# Franck–Condon factors of displaced oscillators

A Franck–Condon factor is the squared overlap of a vibrational state of one potential well with a vibrational state of another. We derive it for two harmonic wells of equal frequency and show that the same function gives the transition probabilities after a sudden momentum kick. We then use it to calculate neutron overtone intensities for hydrogen in a model metal hydride.

## 1. Premises and conventions

A nonrelativistic particle of mass $M$ moves on the whole $x$ axis, with $[x,p]=i\hbar$. The two wells are harmonic, have the same angular frequency $\omega$, and have their minima at $0$ and $d$:

$$H=\frac{p^2}{2M}+\frac12M\omega^2x^2,\qquad H'=\frac{p^2}{2M}+\frac12M\omega^2(x-d)^2 .$$

A constant energy offset between the wells changes no eigenstate and is omitted. We write $|m\rangle$ for the normalised eigenstate of $H$ with $m$ quanta and $|n'\rangle$ for that of $H'$ with $n$ quanta, so the prime labels the well. The Franck–Condon factor is

$$F_{mn}=|\langle m|n'\rangle|^2 .$$

Suppose that the wells belong to two electronic states, that each total state is a product of an electronic and a vibrational part, and that a weak perturbation has an electronic matrix element $\mu$ independent of $x$ (the Condon premise). The full matrix element is then $\mu\langle m|n'\rangle$. By Fermi's golden rule, the line joining the two vibrational states has a strength proportional to $|\mu|^2F_{mn}$.

We define the ladder operators by

$$x=x_0(a+a^\dagger),\qquad p=\frac{i\hbar}{2x_0}(a^\dagger-a),\qquad x_0=\sqrt{\frac{\hbar}{2M\omega}} . \tag{1}$$

Then $[a,a^\dagger]=1$ and $H=\hbar\omega(a^\dagger a+\tfrac12)$. The phases of the states are fixed by

$$a|n\rangle=\sqrt n\,|n-1\rangle,\qquad a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle . \tag{2}$$

From (1) and (2), $\langle0|x^2|0\rangle=x_0^2$, so $x_0$ is the root-mean-square displacement in the ground state.

## 2. A shift and a kick are one operator

For a complex number $\alpha$, define the displacement operator and the number $S$ by

$$D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a),\qquad S=|\alpha|^2 . \tag{3}$$

The exponent is anti-Hermitian. Hence $D$ is unitary, with $D(\alpha)^\dagger=D(-\alpha)$.

**Shift.** $H'$ is $H$ with $x$ replaced by $x-d$, so its eigenfunctions are the shifted eigenfunctions $\psi_n(x-d)$ of $H$. Since $p=-i\hbar\,\partial_x$, Taylor's theorem gives $\psi_n(x-d)=e^{-ipd/\hbar}\psi_n(x)$. Inserting (1) turns the exponent into $(d/2x_0)(a^\dagger-a)$, and therefore

$$|n'\rangle=D(\alpha)|n\rangle,\qquad \alpha=\frac{d}{2x_0},\qquad S=\frac{M\omega d^2}{2\hbar} . \tag{4}$$

Here $S$ is called the Huang–Rhys factor. The energy $S\hbar\omega=\tfrac12M\omega^2d^2$ is the potential energy of one well at the minimum of the other.

**Kick.** The identity $p\,e^{ikx}\psi=e^{ikx}(p+\hbar k)\psi$ shows that multiplication by $e^{ikx}$ adds the momentum $\hbar k$, while it leaves the position density unchanged. By (1), $ikx=ikx_0(a^\dagger+a)$. This is the exponent of (3) with an imaginary $\alpha$:

$$e^{ikx}=D(\alpha),\qquad \alpha=ikx_0,\qquad S=\frac{\hbar k^2}{2M\omega} . \tag{5}$$

Now $S\hbar\omega=\hbar^2k^2/2M$ is the recoil energy that the same kick would give a free particle at rest.

Both problems thus reduce to the matrix elements $\langle m|D(\alpha)|n\rangle$.

## 3. Normal ordering

We first move all lowering operators to the right, where by (2) their series terminates on a number state. Induction from $[a,a^\dagger]=1$ gives $[a,(a^\dagger)^j]=j(a^\dagger)^{j-1}$. Summing the exponential series, we obtain for any number $\lambda$

$$[a,e^{\lambda a^\dagger}]=\lambda e^{\lambda a^\dagger},\qquad\text{or}\qquad e^{\lambda a^\dagger}a=(a-\lambda)\,e^{\lambda a^\dagger} . \tag{6}$$

Consider $G(t)=e^{t\alpha a^\dagger}e^{-t\alpha^*a}$ for real $t$. The product rule, followed by (6) with $\lambda=t\alpha$, gives

$$\frac{dG}{dt}=\alpha a^\dagger G-\alpha^*e^{t\alpha a^\dagger}a\,e^{-t\alpha^*a}=(\alpha a^\dagger-\alpha^*a+tS)\,G .$$

Multiplying $G$ by $e^{-t^2S/2}$ removes the term $tS$. The product $e^{-t^2S/2}G(t)$ therefore obeys the same first-order linear equation as $D(t\alpha)$, and both equal the identity at $t=0$. They agree for all $t$, and at $t=1$

$$D(\alpha)=e^{-S/2}\,e^{\alpha a^\dagger}e^{-\alpha^*a} . \tag{7}$$

## 4. The matrix element

Repeated use of (2) gives $a^j|n\rangle=\sqrt{n!/(n-j)!}\,|n-j\rangle$ for $j\le n$, and zero for $j>n$. The right-hand exponential of (7) thus produces a finite sum:

$$e^{-\alpha^*a}|n\rangle=\sum_{j=0}^{n}\frac{(-\alpha^*)^j}{j!}\sqrt{\frac{n!}{(n-j)!}}\;|n-j\rangle .$$

The adjoint relation does the same for the left-hand exponential:

$$\langle m|e^{\alpha a^\dagger}=\sum_{l=0}^{m}\frac{\alpha^l}{l!}\sqrt{\frac{m!}{(m-l)!}}\;\langle m-l| .$$

Take $m\ge n$. Orthonormality selects the terms with $m-l=n-j$, that is $l=m-n+j$, and this $l$ lies between $0$ and $m$ for every $j$ in the first sum. The powers combine to $\alpha^{m-n}(-S)^j$, and the square roots combine to $\sqrt{m!\,n!}/(n-j)!$. Hence

$$\langle m|D(\alpha)|n\rangle=e^{-S/2}\alpha^{m-n}\sqrt{m!\,n!}\;\sum_{j=0}^{n}\frac{(-S)^j}{j!\,(n-j)!\,(m-n+j)!} . \tag{8}$$

Our convention for the associated Laguerre polynomials is

$$L_n^{(q)}(S)=\sum_{j=0}^{n}\frac{(n+q)!\,(-S)^j}{j!\,(n-j)!\,(q+j)!} .$$

With $q=m-n$, the sum in (8) equals $L_n^{(m-n)}(S)/m!$, so the amplitude is

$$\langle m|D(\alpha)|n\rangle=\sqrt{\frac{n!}{m!}}\;\alpha^{m-n}\,e^{-S/2}\,L_n^{(m-n)}(S) . \tag{9}$$

Its squared modulus is the Franck–Condon factor:

$$\boxed{F_{mn}=\frac{n!}{m!}\,S^{m-n}\,e^{-S}\left[L_n^{(m-n)}(S)\right]^2,\qquad m\ge n .} \tag{10}$$

For $m<n$ we use $\langle m|D(\alpha)|n\rangle=\langle n|D(-\alpha)|m\rangle^*$. Reversing the sign of $\alpha$ leaves $S$ unchanged, so $F_{mn}=F_{nm}$, and (10) applies with the indices exchanged.

The phase of $\alpha$ has dropped out of (10). By (4) and (5), a kick $\hbar k$ and a shift of size $d=2kx_0^2$ therefore give the same probabilities. No expansion in $S$ was made, so under the premises of Section 1 the result holds for a shift or kick of any size.

## 5. Consequences

### The ground state gives a Poisson distribution

Since $L_0^{(q)}=1$, setting $n=0$ in (10) gives

$$F_{m0}=P_m(S)\equiv e^{-S}\frac{S^m}{m!} . \tag{11}$$

This is the Poisson distribution with mean $S$, and the line with no vibrational excitation has the weight $e^{-S}$. For $S>0$, equation (11) implies

$$\frac{P_{m+1}}{P_m}=\frac{S}{m+1},\qquad \frac{dP_m}{dS}=\left(\frac mS-1\right)P_m . \tag{12}$$

By the first relation, the largest weight at fixed $S$ belongs to $m=\lfloor S\rfloor$, with a tie between $m=S-1$ and $m=S$ when $S$ is an integer. By the second, a given line $m\ge1$ reaches its largest weight at $S=m$.

### An excited state can have missing lines

For $n=1$ and $m\ge1$ the polynomial is $L_1^{(m-1)}(S)=m-S$, so

$$F_{m1}=e^{-S}\,\frac{S^{m-1}}{m!}\,(m-S)^2 .$$

The line from $n=1$ to $m$ vanishes at $S=m$, where the line from the ground state to the same level is at its maximum.

### Sum rules

Completeness of the states $|m\rangle$ and unitarity give $\sum_mF_{mn}=\langle n|D^\dagger D|n\rangle=1$. For the higher moments, (6) and (7) give $[a,D]=\alpha D$, or $D^\dagger aD=a+\alpha$. It follows that

$$D^\dagger a^\dagger a\,D=a^\dagger a+S+(\alpha a^\dagger+\alpha^*a) .$$

The bracket has no diagonal matrix elements, so the mean number of quanta in the state $D|n\rangle$ is $n+S$. The variance is the squared norm of $(\alpha a^\dagger+\alpha^*a)|n\rangle$, which by (2) is $S(n+1)+Sn$. Thus

$$\sum_m(m-n)F_{mn}=S,\qquad \sum_m(m-n-S)^2F_{mn}=(2n+1)S . \tag{13}$$

A kick therefore transfers on average the free recoil energy $S\hbar\omega$, whichever level the oscillator starts from.

## 6. Neutron scattering as a kick

We add four premises.

1. Each hydrogen atom, of mass $M$ and position $\mathbf R$, moves in an isotropic three-dimensional harmonic well that is fixed in space.
2. The atom starts in its ground state.
3. The atoms scatter independently, so their intensities add.
4. A neutron of mass $M_{\mathrm n}$ at $\mathbf r$ interacts with the nucleus through the Fermi pseudopotential $(2\pi\hbar^2b/M_{\mathrm n})\,\delta(\mathbf r-\mathbf R)$, treated in the first Born approximation. Here $b$ is the bound scattering length, and $b^2$ below denotes its square averaged over spin states.

Let the neutron wave vector change from $\mathbf k_i$ to $\mathbf k_f$, and define $\mathbf Q=\mathbf k_i-\mathbf k_f$. Between plane waves normalised in a volume $V$, the delta function sets $\mathbf r=\mathbf R$. The matrix element for taking the atom to the state $|f\rangle$ is then

$$\frac{2\pi\hbar^2b}{M_{\mathrm n}V}\,\langle f|e^{i\mathbf Q\cdot\mathbf R}|0\rangle ,$$

so the neutron delivers a kick $\hbar\mathbf Q$. The golden rule multiplies the squared modulus by $2\pi/\hbar$ and by the density of final neutron states per unit energy and solid angle, $VM_{\mathrm n}k_f/(8\pi^3\hbar^2)$. Dividing by the incident flux $\hbar k_i/(M_{\mathrm n}V)$ gives the cross section per atom:

$$\frac{d\sigma}{d\Omega}=b^2\,\frac{k_f}{k_i}\,\left|\langle f|e^{i\mathbf Q\cdot\mathbf R}|0\rangle\right|^2 .$$

Because the well is isotropic, we may choose the $x$ axis along $\mathbf Q$. The Hamiltonian separates into three oscillators, and the kick leaves the two transverse ones in their ground states. Within the degenerate level of excitation energy $N\hbar\omega$, the whole intensity therefore goes to the state with all $N$ quanta along $x$. Equations (5) and (11) give

$$\left(\frac{d\sigma}{d\Omega}\right)_N=b^2\,\frac{k_f}{k_i}\,P_N(S),\qquad S=Q^2x_0^2=\frac{\hbar Q^2}{2M\omega} . \tag{14}$$

We call $N=1$ the fundamental and $N\ge2$ the overtones. The factor $e^{-Q^2x_0^2}$ contained in $P_N$ is the Debye–Waller factor.

Now fix the final neutron energy $E_f$ and the scattering angle $\theta$. Energy conservation requires $E_i=E_f+N\hbar\omega$, and the law of cosines gives

$$\frac{\hbar^2Q^2}{2M_{\mathrm n}}=E_i+E_f-2\sqrt{E_iE_f}\,\cos\theta .$$

Each line thus has its own momentum transfer $\hbar Q_N$, with $Q_N=\sqrt{S_N}/x_0$. Writing $\varepsilon=E_f/\hbar\omega$, we find

$$S_N=\frac{M_{\mathrm n}}{M}\left[N+2\varepsilon-2\sqrt{\varepsilon(N+\varepsilon)}\,\cos\theta\right] . \tag{15}$$

Since $k_f/k_i=\sqrt{\varepsilon/(N+\varepsilon)}$, the cross section of line $N$ relative to that of the fundamental is

$$I_N=\sqrt{\frac{1+\varepsilon}{N+\varepsilon}}\;\frac{P_N(S_N)}{P_1(S_1)} , \tag{16}$$

from which $b$ has cancelled. For $M=M_{\mathrm n}$ and $\varepsilon\to0$, equation (15) reduces to $S_N=N$. By (12), each line is then sampled at the maximum of its weight.

## 7. Numerical illustration: hydrogen overtones in a model hydride

Take a model metal hydride that obeys the premises of Section 6, as a stand-in for ZrH$_2$ or a hydrogen-loaded contact metal. Its vibrational quantum is an assumed parameter, $\hbar\omega=$ 140 meV, so the results below belong to the model and not to a real material. The hydrogen mass is $M=$ 1.008 amu. The neutrons are detected at $E_f=$ 4 meV and $\theta=3\pi/4$.

These inputs give $x_0=$ 0.122 Å, $M_{\mathrm n}/M=$ 1.0007 and $\varepsilon=$ 0.0286. Equations (11), (15) and (16) then yield the table. Its last column lists the weights that the levels have if $Q$ is held at the value for the fundamental.

| $N$ | $E_i$ (meV) | $Q_N$ (Å$^{-1}$) | $S_N$ | $P_N(S_N)$ | $I_N$ | $P_N(S_1)$ |
|---|---|---|---|---|---|---|
| 1 | 144 | 9.37 | 1.30 | 0.354 | 1 | 0.354 |
| 2 | 284 | 12.7 | 2.40 | 0.261 | 0.525 | 0.230 |
| 3 | 424 | 15.3 | 3.48 | 0.217 | 0.356 | 0.0998 |
| 4 | 564 | 17.5 | 4.54 | 0.189 | 0.269 | 0.0325 |

The kick that excites the fundamental gives the same probabilities as a shift of the well by $d=2Q_1x_0^2=$ 0.278 Å. At this momentum transfer the elastic weight is $e^{-S_1}=$ 0.272, and by (13) the mean energy transfer is 182 meV. The fundamental has the largest weight, and the level $N=4$ has 9.2% of it.

At fixed $E_f$ and $\theta$, by contrast, $S_N$ grows with $N$ and keeps each of the four lines near its maximum: the smallest of the four ratios $P_N(S_N)/P_N(N)$ is 0.963. The weight of the $N=4$ line is consequently 5.8 times its value at $Q_1$. With the factor $k_f/k_i$ included, its cross section is 27% of that of the fundamental.

The kick strength $S=Q^2x_0^2$ is varied in the figure, which shows the weights $P_N(S)$ of (11) for $N=1$ to $4$, each with its maximum at $S=N$. The vertical line at $S_1=$ 1.30 cuts the overtone curves ever farther below their maxima as $N$ grows. The points mark the values $S_N$ that (15) gives for $\hbar\omega=$ 140 meV, $E_f=$ 4 meV and $\theta=3\pi/4$, and each lies just beyond the maximum of its curve.

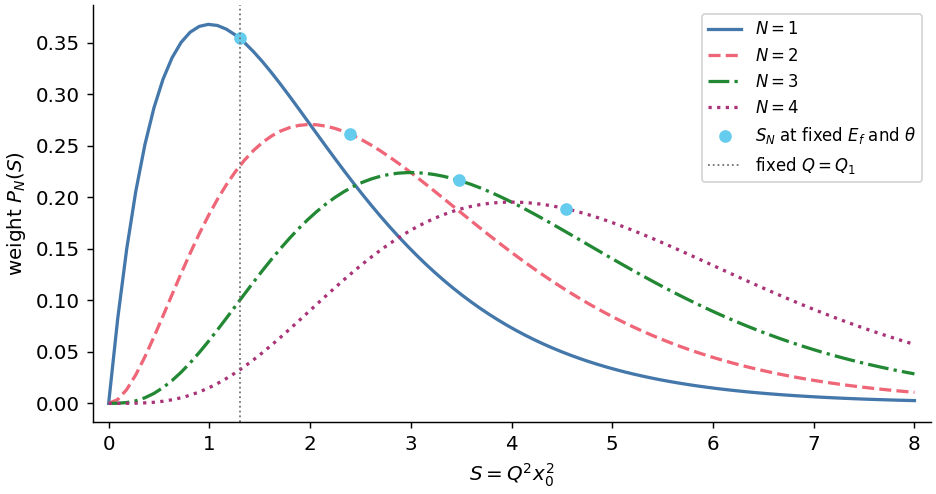

